\section*{Delay spread of a repeated wire when the silicon under it is correlated}

I have a global wire that runs straight across a 15 mm die, with $N$ identical, equally spaced repeaters. The relative delay deviation of a repeater has standard deviation $s$, and the correlation between two places on the die falls off as $e^{-r/\ell}$ with their distance $r$.

If I treat all repeaters as fully correlated, the relative spread of the total delay is $s$. If I treat them as independent, it is $s/\sqrt N$. Neither estimate contains $\ell$. What is the variance of the average along the path, how does it pass from short wires to long ones, and does doubling the length of the wire halve it?

\subsection*{Answer}

For a wire of length $L$ that samples the silicon uniformly, the variance of the average is
\begin{equation}
\operatorname{Var}P = 2s^2\left(\frac{\ell}{L}\right)^2\left(\frac{L}{\ell}-1+e^{-L/\ell}\right).
\label{eq:result}
\end{equation}
It tends to $s^2$ for $L\ll\ell$ and approaches $2s^2\ell/L$ for $L\gg\ell$. Doubling the length reduces it by less than a factor of two. I first derive this for continuous sampling, then bound the change caused by placing the repeaters at discrete points.

\subsubsection*{Premises}

Let $x\in[0,L]$ be the position along the wire, and let $E$ denote the average over the ensemble of dies.

\begin{enumerate}
\item The delay per unit length at $x$ is $\tau\,[1+p(x)]$. The nominal value $\tau$ is the same everywhere, and $p$ is a dimensionless random deviation. The delay is thus linear in $p$.
\item The deviation has zero mean, $E[p(x)]=0$, and its covariance is
\begin{equation}
E[p(x)p(y)]=s^2e^{-|x-y|/\ell},\qquad s>0,\quad \ell>0.
\label{eq:cov}
\end{equation}
Because the wire is straight, the distance between two of its points is $|x-y|$.
\item The random function $p$ is jointly measurable in position and die, so that its integrals along the wire are random variables.
\end{enumerate}

No Gaussian distribution is assumed. Integrating the delay per unit length gives the total delay
\begin{equation}
T=\tau\int_0^L[1+p(x)]\,dx=\tau L\,(1+P),
\qquad
P=\frac1L\int_0^L p(x)\,dx .
\label{eq:average}
\end{equation}
The standard deviation of $T$ is therefore $\tau L\sqrt{\operatorname{Var}P}$, and the task is to find $\operatorname{Var}P$.

\subsubsection*{Step 1: write the variance as a double integral}

The Cauchy--Schwarz inequality gives $E|p(x)|\le s$ and $E|p(x)p(y)|\le s^2$. Both bounds have finite integrals over the wire, so Fubini's theorem allows the expectation and the integrals to be exchanged. Hence $E[P]=0$, and
\begin{equation}
\operatorname{Var}P=E[P^2]
=\frac{1}{L^2}\int_0^L\!\!\int_0^L E[p(x)p(y)]\,dy\,dx
=\frac{s^2}{L^2}\int_0^L\!\!\int_0^L e^{-|x-y|/\ell}\,dy\,dx .
\label{eq:double}
\end{equation}
The variance of the average is the mean covariance over all ordered pairs of points on the wire.

\subsubsection*{Step 2: collect pairs with the same separation}

The integrand is unchanged when $x$ and $y$ are swapped. The square is therefore worth twice the triangle $y<x$. In that triangle put $r=x-y$ and keep $y$ as the second variable. The Jacobian of this change has magnitude 1. For a fixed separation $r$ between 0 and $L$, the point $y$ can lie anywhere from 0 to $L-r$, which gives
\begin{equation}
\operatorname{Var}P=\frac{2s^2}{L^2}\int_0^L (L-r)\,e^{-r/\ell}\,dr .
\label{eq:single}
\end{equation}
The weight $L-r$ is the length of wire available to the starting point of a pair with separation $r$.

\subsubsection*{Step 3: do the integral}

Integrate by parts, differentiating $L-r$ and integrating the exponential:
\begin{align}
\int_0^L (L-r)e^{-r/\ell}\,dr
&=\Bigl[-\ell(L-r)e^{-r/\ell}\Bigr]_0^L-\ell\int_0^L e^{-r/\ell}\,dr \nonumber\\
&=\ell L-\ell^2\left(1-e^{-L/\ell}\right).
\label{eq:parts}
\end{align}
The boundary term vanishes at $r=L$ and contributes $\ell L$ from $r=0$. Taking out a factor $\ell^2$ and inserting the result in \eqref{eq:single} gives \eqref{eq:result}.

The variance depends on the two lengths through their ratio. With $u=L/\ell$,
\begin{equation}
\operatorname{Var}P=s^2V(u),\qquad
V(u)=\frac{2\left(u-1+e^{-u}\right)}{u^2}.
\label{eq:V}
\end{equation}

\subsubsection*{Step 4: short wires, long wires and doubling}

Substituting $r=Lt$ in \eqref{eq:single} gives the equivalent form
\begin{equation}
V(u)=2\int_0^1(1-t)e^{-ut}\,dt .
\label{eq:Vint}
\end{equation}
For every $t$ between 0 and 1 the integrand decreases as $u$ grows, so $V$ decreases with $u$.

For the short-wire limit, use $1-ut<e^{-ut}<1$, which holds for $u>0$ and $t>0$. Since $2\int_0^1(1-t)\,dt=1$ and $2\int_0^1(1-t)t\,dt=1/3$,
\begin{equation}
1-\frac u3<V(u)<1 .
\label{eq:short}
\end{equation}
Thus $V\to1$ as $u\to0$, and the variance tends to $s^2$: the whole wire then shares one value of the deviation.

For the long-wire limit, rewrite \eqref{eq:V} as
\begin{equation}
V(u)=\frac2u-\frac{2(1-e^{-u})}{u^2}.
\end{equation}
Because $0<1-e^{-u}<1$,
\begin{equation}
\frac2u-\frac2{u^2}<V(u)<\frac2u .
\label{eq:long}
\end{equation}
Multiplying by $u$ shows that $uV(u)\to2$ as $u\to\infty$. The variance therefore approaches $2s^2\ell/L$. An average of $n$ independent samples has variance $s^2/n$, so a long wire behaves like one independent sample per length $2\ell$. The factor 2 arises because a point is correlated with the silicon on both sides of it.

How does the variance pass from the short-wire limit to the long-wire limit? The figure shows $V=\operatorname{Var}P/s^2$ against $L/\ell$, together with the smaller of the two limiting forms, 1 and $2\ell/L$. The full result bends gradually from one to the other and lies farthest below them, in ratio, where they meet at $L=2\ell$; there $V=0.568$.

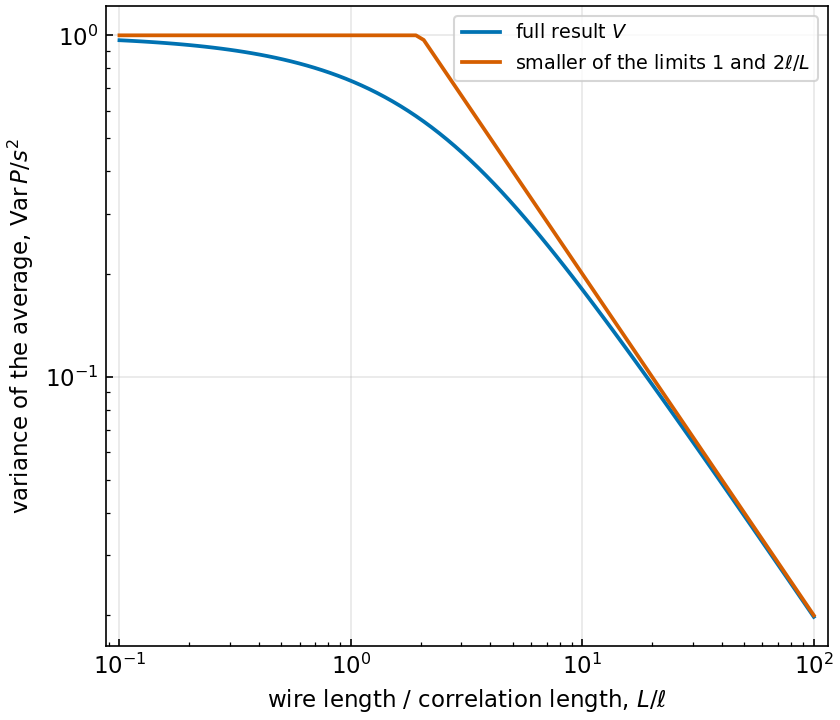

For the doubling question, consider
\begin{equation}
uV(u)=2\left(1-\frac{1-e^{-u}}u\right)
=2\left(1-\int_0^1e^{-ut}\,dt\right).
\end{equation}
The last integral decreases with $u$, so $uV(u)$ increases. Hence $2uV(2u)>uV(u)$, or
\begin{equation}
V(2u)>\tfrac12V(u).
\end{equation}
Doubling the length lowers the variance of the average, but leaves more than half of it.

\subsubsection*{Step 5: put the repeaters back}

Now divide the wire into $N\ge2$ equal stages. Let the delay of stage $k$ depend on the deviation at its centre, $x_k=(k-\tfrac12)L/N$. The total delay is then $\tau L(1+P_N)$, with
\begin{equation}
P_N=\frac1N\sum_{k=1}^{N}p(x_k).
\end{equation}
Its variance is the mean of the $N^2$ covariances between stages. There are $N$ diagonal terms. Stages $m$ places apart form $N-m$ pairs, each counted in two orders, and their correlation is $e^{-um/N}$. Therefore $\operatorname{Var}P_N=s^2W_N$, where
\begin{equation}
W_N=\frac1N+\frac2{N^2}\sum_{m=1}^{N-1}(N-m)e^{-um/N}.
\label{eq:discrete}
\end{equation}
All terms in the sum are positive, so $W_N>1/N$: the assumption of independent repeaters underestimates the variance. Every correlation between different stages is below 1, so $W_N<1$: the assumption of full correlation overestimates it.

The sum is also a trapezoidal rule for \eqref{eq:Vint}. To see this, set $f(t)=(1-t)e^{-ut}$. With step $1/N$ and end values $f(0)=1$ and $f(1)=0$, twice the trapezoidal value of $\int_0^1f\,dt$ is
\begin{equation}
\frac2N\left[\frac12+\sum_{m=1}^{N-1}\left(1-\frac mN\right)e^{-um/N}\right]=W_N .
\end{equation}
The error of the rule follows from the second derivative,
\begin{equation}
f''(t)=\left[u^2(1-t)+2u\right]e^{-ut}.
\end{equation}
On $[0,1]$ this is positive and at most $u^2+2u$, its value at $t=0$. For a twice continuously differentiable function, the trapezoidal value minus the integral equals $f''(\xi)/(12N^2)$ for some $\xi$ in $[0,1]$. After the factor 2,
\begin{equation}
0<W_N-V(u)\le\frac{u^2+2u}{6N^2}.
\label{eq:bound}
\end{equation}
At fixed $L/\ell$, the discrete variance therefore approaches \eqref{eq:result} from above as $N$ increases.

\subsubsection*{Numbers for the wire across the die}

Take $L=15$ mm and a model with these assumed parameters: correlation length $\ell=3$ mm, local relative standard deviation $s=6$\%, nominal delay $\tau=60$ ps/mm, and $N=30$ repeaters. The nominal delay is $\tau L=900$ ps, and $u=L/\ell=5$. Equation \eqref{eq:V} gives
\begin{equation}
V=0.321,\qquad s\sqrt V=3.40\%.
\end{equation}
Multiplying each relative standard deviation by the nominal delay gives the following comparison.

\begin{center}
\begin{tabular}{lc}
Treatment of the silicon & Standard deviation of delay (ps)\\
\hline
Full correlation, $s$ & 54.00\\
Long-wire form, $s\sqrt{2\ell/L}$ & 34.15\\
Continuous average, $s\sqrt V$ & 30.57\\
Sum over repeaters, $s\sqrt{W_N}$ & 30.63\\
Independent repeaters, $s/\sqrt N$ & 9.859
\end{tabular}
\end{center}

The variance from the sum over repeaters exceeds the continuous result by 0.346\%, within the 2.02\% allowed by \eqref{eq:bound}. In this model the wire has the delay variance of $1/V=3.12$ independent samples, although it contains 30 repeaters.